Surface composition under preferential removal

Student: Suppose phosphorus leaves an InP surface more readily than indium does. Then the removed material must be rich in phosphorus for as long as the etch runs.

Lecturer: In a steady etch it can't be, and counting atoms shows why. Take a compound with components A and B. The bulk is uniform, with atom fractions xA and xB, both positive, and xA + xB = 1. Atoms leave from a surface layer that holds N atoms per unit area, with atom fractions cA and cB, and cA + cB = 1. I need three premises.

Premise 1, removal. The numbers of atoms removed per unit area and time are
JA = N kA cA and JB = N kB cB.
The positive constants kA and kB are removal frequencies per atom.

Premise 2, supply. The layer gains atoms only because its lower boundary advances into the bulk. There is no diffusion across that boundary and no redeposition from above.

Premise 3, layer size. N stays constant in time.

Student: What does premise 2 give you in symbols?

Lecturer: Let the advancing boundary take up S atoms per unit area and time. They come from solid of bulk composition, so xA S of them are A and xB S are B. Gain minus loss is then

N dcA/dt = xA S − N kA cA   (1)
N dcB/dt = xB S − N kB cB   (2)

In a steady etch the composition doesn't change, so both left sides vanish, while S > 0 because the surface recedes:

N kA cA = xA S
N kB cB = xB S   (3)

The right sides are positive, so cA and cB are positive too, and I may divide the first line by the second. N and S cancel:

JA/JB = (kA cA)/(kB cB) = xA/xB   (4)

The removed material therefore has the bulk composition. Multiplying (4) by kB/kA gives the surface ratio:

cA/cB = (xA/xB)(kB/kA)   (5)

Student: That looks upside down. A larger kA means more A is removed, yet your formula puts kA in the denominator.

Lecturer: The formula gives what remains in the layer, not what leaves it. Double kA at fixed kB, and (5) halves cA/cB. The flux ratio JA/JB contains the product of kA/kB and cA/cB, so the factor 2 and the factor 1/2 cancel. The surface becomes poor in the easily removed component by just the factor that restores the bulk ratio in the outgoing flux.

Student: You assumed the steady state. Perhaps the surface keeps losing A and never settles.

Lecturer: Then let's solve for the time dependence. Add (1) and (2). The left sides sum to zero because cA + cB is constant, and xA + xB = 1, so

S = N (kA cA + kB cB)   (6)

Insert this in (1) and divide by N:

dcA/dt = xA (kA cA + kB cB) − kA cA

The two terms in kA cA combine with the factor xA − 1 = −xB:

dcA/dt = xA kB cB − xB kA cA

Now replace cB by 1 − cA:

dcA/dt = xA kB − λ cA, with λ = xB kA + xA kB   (7)

This is a linear equation with constant coefficients. Its stationary value, marked by a star, is

cA* = xA kB/λ, and hence cB* = 1 − cA* = xB kA/λ   (8)

The solution from an initial fraction cA(0) is

cA(t) = cA* + [cA(0) − cA*] exp(−λt)   (9)

To check it, differentiate: the result is −λ[cA(t) − cA*], which equals xA kB − λ cA(t), as (7) demands. Since λ is a sum of positive terms, the exponential decays to zero. Every starting composition leads to the same steady state, and the quotient of the two fractions in (8) is again (5).

Student: But a surface that starts with bulk composition and ends up poor in A has lost some A. If the removed material has bulk composition, where did that A go?

Lecturer: It left during the transient. Equation (4) is a statement about the steady state, and at the start the flux ratio is different. With cA(0) = xA and cB(0) = xB, premise 1 gives

JA(0)/JB(0) = (xA/xB)(kA/kB)   (10)

For kA > kB this exceeds the bulk ratio, so your first objection does describe the beginning of the etch.

Student: How much extra A leaves in total?

Lecturer: Rearrange (1) to JA − xA S = −N dcA/dt. By (6), S is also the total removal flux, so the left side is the removal of A beyond its bulk share. Integrate from time zero to infinity, with cA(0) = xA:

E = N (xA − cA*)   (11)

To put this in terms of the frequencies, write xA − cA* = xA (λ − kB)/λ. Because xA − 1 = −xB, the difference λ − kB equals xB (kA − kB). Hence

E = N xA xB (kA − kB)/λ   (12)

The excess is positive for kA > kB, and it is finite.

Student: Finite or not, it's still an excess. Doesn't it spoil the composition of everything removed since the start?

Lecturer: Its share fades. By (6), S is at least N times the smaller of kA and kB, so the total number of removed atoms grows without bound. The excess removed up to time t is N[xA − cA(t)], which stays bounded. Divided by the growing total, it tends to zero, and the fraction of A in all the material removed since the start tends to xA.

Student: Then let me try the etch rate. If I make A ever easier to remove, the solid should etch ever faster.

Lecturer: Put (8) into (6). Both terms contain kA kB/λ, with the weights xA and xB, which sum to 1:

S* = N kA kB/λ = N/(xA/kA + xB/kB)   (13)

The last form follows on dividing numerator and denominator by kA kB. As kA grows without limit at fixed kB, the term xA/kA vanishes and S* approaches N kB/xB. That is a finite ceiling set by the component that is harder to remove. In the same limit cA* tends to zero.

Student: Now phosphorus loss from InP, with numbers.

Lecturer: Let A be phosphorus and B indium. The formula InP gives xP = xIn = 1/2. For a model etch I assume a layer with N = 2 × 10¹⁵ cm⁻² and removal frequencies kP = 0.05 s⁻¹ and kIn = 0.02 s⁻¹. The results belong to this model, since all three values are assumed. Equation (5) gives the steady surface ratio

cP/cIn = kIn/kP = 0.400

and with cP + cIn = 1 the fractions are cP = 0.286 and cIn = 0.714.

Student: So the surface is rich in indium. And the fluxes?

Lecturer: Use premise 1 for each component:

JP = N kP cP = 2.86 × 10¹³ cm⁻² s⁻¹
JIn = N kIn cIn = 2.86 × 10¹³ cm⁻² s⁻¹

They are equal, as the bulk composition requires.

Student: And if the etch starts on a surface of bulk composition?

Lecturer: Then by (10) the first material removed has a phosphorus-to-indium ratio of 2.50. The surface approaches its steady composition with the time constant 1/λ = 28.6 s. By (12), the phosphorus removed beyond its bulk share amounts to 4.29 × 10¹⁴ cm⁻² over the whole transient. That is the phosphorus missing from the layer; from then on, the steady etch removes one phosphorus atom for each indium atom.

Equation (9), inserted in premise 1, gives the phosphorus and indium fluxes plotted here against time, for a start at bulk composition with N = 2 × 10¹⁵ cm⁻², kP = 0.05 s⁻¹ and kIn = 0.02 s⁻¹. The phosphorus flux starts higher and falls while the indium flux rises, and the two approach the same steady value.

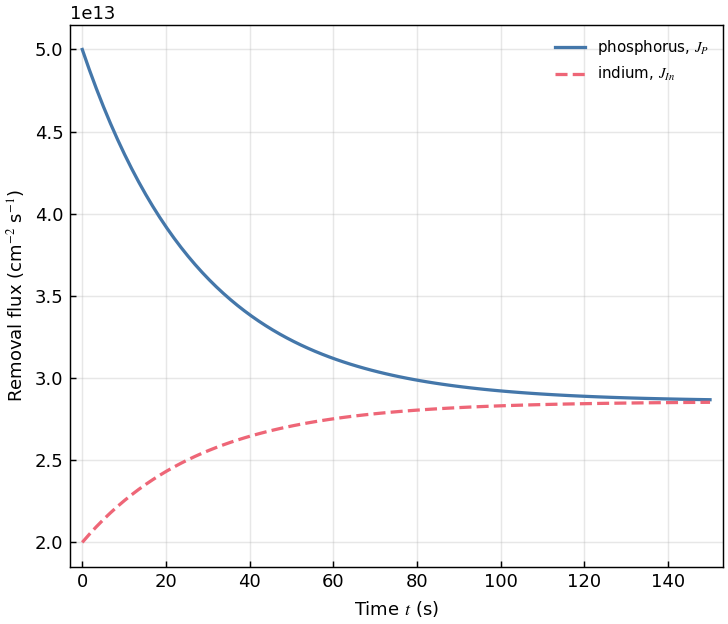

